Question: Where does the term παZβ s(1 − s) in the McKinley–Feshbach ratio come from?

I am writing a Monte Carlo model of electron-beam lithography, with 100 keV electrons on silicon. For large-angle scattering I multiply the relativistic Rutherford cross section by

R = 1 − β²s² + παZβ s(1 − s), s = sin(θ/2), β = v/c,

where α is the fine-structure constant and θ the scattering angle. I can get 1 − β²s² from the first Born approximation for a Dirac electron. How does the next term follow, with its sign and its factor π? And what does R give for silicon at a right angle?

Answer:

The term is the interference between the first and second Born amplitudes. The second amplitude contains two integrals, I and J. The real part of I vanishes when the screening is removed, and the real part of J supplies the new term.

PREMISES AND CONVENTIONS

The nucleus is a fixed point charge Ze without spin or magnetic moment. The electron obeys the Dirac equation, the beam is unpolarised, and all final spins are counted. Radiation is left out. I use ħ = c = 1 until the cross section is evaluated.

The potential energy is V(r) = −αZ e^(−λr)/r with λ > 0. The cross section is expanded in αZ at fixed λ, and then λ → 0 is taken in each coefficient. "First correction" means the term one power of αZ above the leading one.

The momenta p_i and p_f are vectors of equal length p, and 0 < θ < π. Further,

E = √(p² + m²), β = p/E, c_h = cos(θ/2),
Δ = |p_f − p_i| = 2sp, P = p_i + p_f, P² = 4p²c_h².

The free Hamiltonian is H(q) = A·q + Bm. The four Hermitian matrices A_x, A_y, A_z, B anticommute with one another and have square 1. Plane-wave spinors satisfy H(p_i)u_i = E u_i and H(p_f)u_f = E u_f, with u†u = 1.

1. THE AMPLITUDE TO SECOND ORDER

With this normalisation the golden rule has the density of states pE/(2π)³ per unit solid angle and the incident flux p/E. Hence

dσ/dΩ = (E/2π)² |T|², T = u_f†(V + VGV + …)u_i.

The Fourier transform of V is −4παZ/(k² + λ²). Since H(q)² = q² + m², the outgoing Green function is

G(q) = 1/(E − H(q) + iε) = −(E + A·q + Bm)/D₀, D₀ = q² − p² − iε.

Define D_i = (q − p_i)² + λ² and D_f = (q − p_f)² + λ². The second-order term carries the factor −(4παZ)²/(2π)³ = −2(αZ)²/π. Taking out the first-order factor gives

T = −[4παZ/(Δ² + λ²)] { u_f†u_i + [αZ(Δ² + λ²)/(2π²)] u_f†N u_i },

N = ∫d³q (E + A·q + Bm)/(D_i D_f D₀).

Two scalar integrals describe N:

I = ∫d³q 1/(D_i D_f D₀), ∫d³q q/(D_i D_f D₀) = ½P J.

The vector integral lies along P because the integrand's denominators are unchanged by the reflection that swaps p_i and p_f, and by reflection in the scattering plane.

The Dirac equation gives A·p_i u_i = (E − Bm)u_i and u_f†A·p_f = u_f†(E − Bm). Between the spinors, ½A·P therefore equals E − Bm, so

u_f†N u_i = u_f†[E(I + J) + mB(I − J)]u_i. (1)

2. THE SPIN SUMS

The projector on positive energy is Λ(p) = (E + A·p + Bm)/(2E). Write Λ_i and Λ_f for its values at p_i and p_f. Averaging over initial spins and summing over final spins gives

½ Σ |u_f†u_i|² = ½ tr(Λ_iΛ_f) = (E² + m² + p² cos θ)/(2E²) = 1 − β²s². (2)

The last step uses m²/E² = 1 − β² and cos θ = 1 − 2 sin²(θ/2).

The interference also needs

½ Σ (u_f†u_i)*(u_f†B u_i) = ½ tr(Λ_iΛ_f B) = m/E. (3)

In this trace the two terms EmB² contribute. Terms with one matrix, or with a product A_jB, have zero trace by anticommutation. The term (A·p_i)(A·p_f)B changes sign under conjugation by A_n, where n is the normal to the scattering plane, so its trace vanishes too.

Both sums are real. The interference term therefore needs Re I and Re J alone.

3. TWO AUXILIARY INTEGRALS

The function e^(−μr)/(4πr) has the Fourier transform 1/(k² + μ²) for Re μ > 0. The convolution theorem and the integral over angles give

∫d³q 1/{[(q − k)² + μ²](q² + ν²)} = (2π²/k) ∫₀^∞ dr sin(kr) e^(−(μ+ν)r)/r. (4)

The outgoing denominator D₀ corresponds to ν → −ip, approached from Re ν > 0.

First, shift q by p_i and set k = Δ, μ = ν = λ:

K₁ = ∫d³q 1/(D_i D_f) = (2π²/Δ) arctan(Δ/2λ) → π³/(2sp).

Second, set k = p, μ = λ, ν = −ip, and use sin(pr)cos(pr) = ½ sin(2pr):

Re K₂ = Re ∫d³q 1/(D_i D₀) = (π²/p) arctan(2p/λ) → π³/(2p).

By rotational symmetry, D_f in place of D_i gives the same K₂.

4. THE REAL PART OF I VANISHES

Apply −(1/2μ) d/dμ to (4). The remaining radial integral is elementary:

∫d³q 1/{[(q − k)² + μ²]²(q² + ν²)} = π²/{μ[k² + (μ + ν)²]}. (5)

Next combine the two denominators through

1/(D_i D_f) = ∫₀¹ dx/[xD_i + (1 − x)D_f]².

Completing the square gives xD_i + (1 − x)D_f = (q − k)² + M², where

k = xp_i + (1 − x)p_f, k² = p² − x(1 − x)Δ², M² = λ² + x(1 − x)Δ².

Thus k² + M² = p² + λ². With μ = M and ν = −ip, the square bracket in (5) becomes λ² − 2ipM, and

I = π² ∫₀¹ dx/[M(λ² − 2ipM)],

Re I = π² ∫₀¹ dx λ²/[M(λ⁴ + 4p²M²)].

The integrand of Re I is positive. Dropping λ⁴ gives the bound Re I ≤ (π²λ²/4p²) ∫₀¹ dx/M³. For x ≤ ½ we have x(1 − x) ≥ x/2, and the other half of the interval gives the same contribution. So

∫₀¹ dx/M³ ≤ 2∫₀^∞ dx/(λ² + xΔ²/2)^(3/2) = 8/(Δ²λ),

0 < Re I ≤ 2π²λ/(p²Δ²) → 0.

5. THE REAL PART OF J

Expanding D_i and D_f and letting ε → 0 gives

q·P = D₀ + 2p² + λ² − ½(D_i + D_f).

Divide by D_i D_f D₀ and integrate. The left side is ½P²J = 2p²c_h²J, hence

2p²c_h² J = K₁ + (2p² + λ²)I − K₂.

Take real parts and let λ → 0:

Re J = [π³/(2sp) − π³/(2p)]/(2p²c_h²) = π³(1 − s)/(4p³s c_h²). (6)

6. THE RATIO

The squared prefactor of the amplitude gives, for λ → 0, the relativistic Rutherford formula:

σ_R = (E/2π)²(4παZ/Δ²)² = [αZE/(2p²s²)]².

Inside the braces of T, the leading spin sum is (2). The next term is twice the real part of the interference. With (1), (2), (3) and Re I → 0, it is

δR = 2[αZΔ²/(2π²)] Re J [E(1 − β²s²) − m²/E].

Since m²/E = E(1 − β²), the last bracket equals Eβ²(1 − s²) = Eβ²c_h². Now insert Δ² = 4p²s² and (6):

δR = (αZ/π²)(4p²s²)(Eβ²c_h²) π³(1 − s)/(4p³s c_h²)
= παZ β²(E/p) s(1 − s)
= παZβ s(1 − s).

The last line uses E/p = 1/β. Therefore, through the first correction in αZ,

R = (dσ/dΩ)/σ_R = 1 − β²s² + παZβ s(1 − s).

The sign is positive for an electron because both V and G bring a minus sign: the first-order term has one V, while the second-order term has two V and one G. The added term is largest at s = ½, which is θ = 60°, and tends to zero for forward and for backward scattering.

7. YOUR CASE: SILICON AT A RIGHT ANGLE

Take Z = 14, kinetic energy K = 100 keV and θ = 90°, with the silicon nucleus treated as the bare point charge of the premises. Restoring c,

β = √[K(K + 2mc²)]/(K + mc²) = 0.5482, s = 0.7071.

The two terms are

β²s² = 0.1503,
παZβ s(1 − s) = 0.03644.

So R = 1 − 0.1503 + 0.03644 = 0.8862.

In ordinary units σ_R = [αZħc/(2pvs²)]², which gives 1.21 × 10⁻⁸ nm²/sr. Multiplication by R gives

dσ/dΩ = 1.07 × 10⁻⁸ nm²/sr per nucleus.

For this collision, the first Born factor by itself would be 0.8497; the interference term raises it to 0.8862.

Compared with the first Born factor 1 − β²s², R is larger at every angle between the forward and backward directions, where the two curves meet. Both are plotted against θ for silicon at 100 keV. At small angles the interference term outweighs the reduction by β²s², so R rises slightly above the Rutherford value of 1 before falling below it.

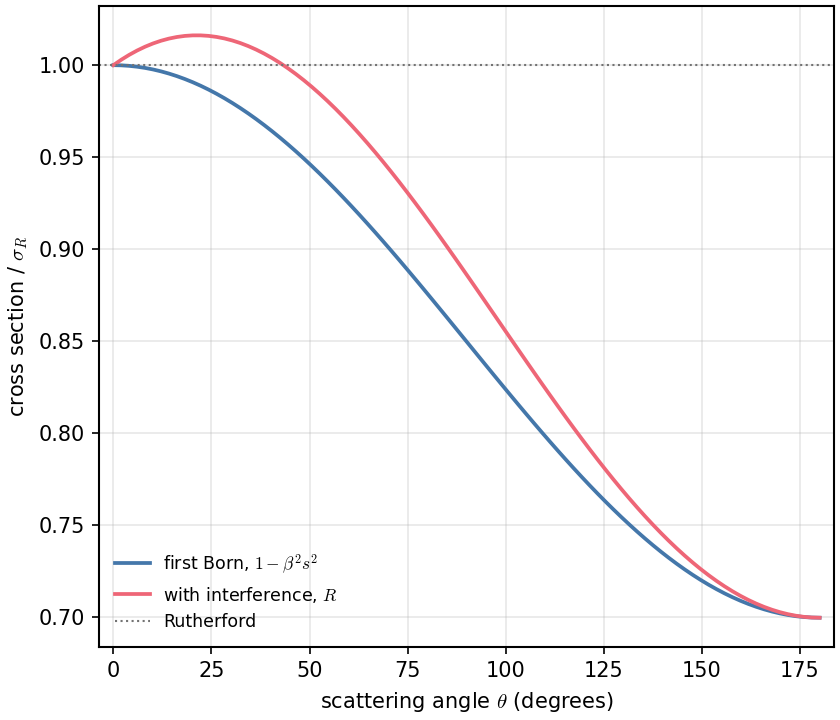

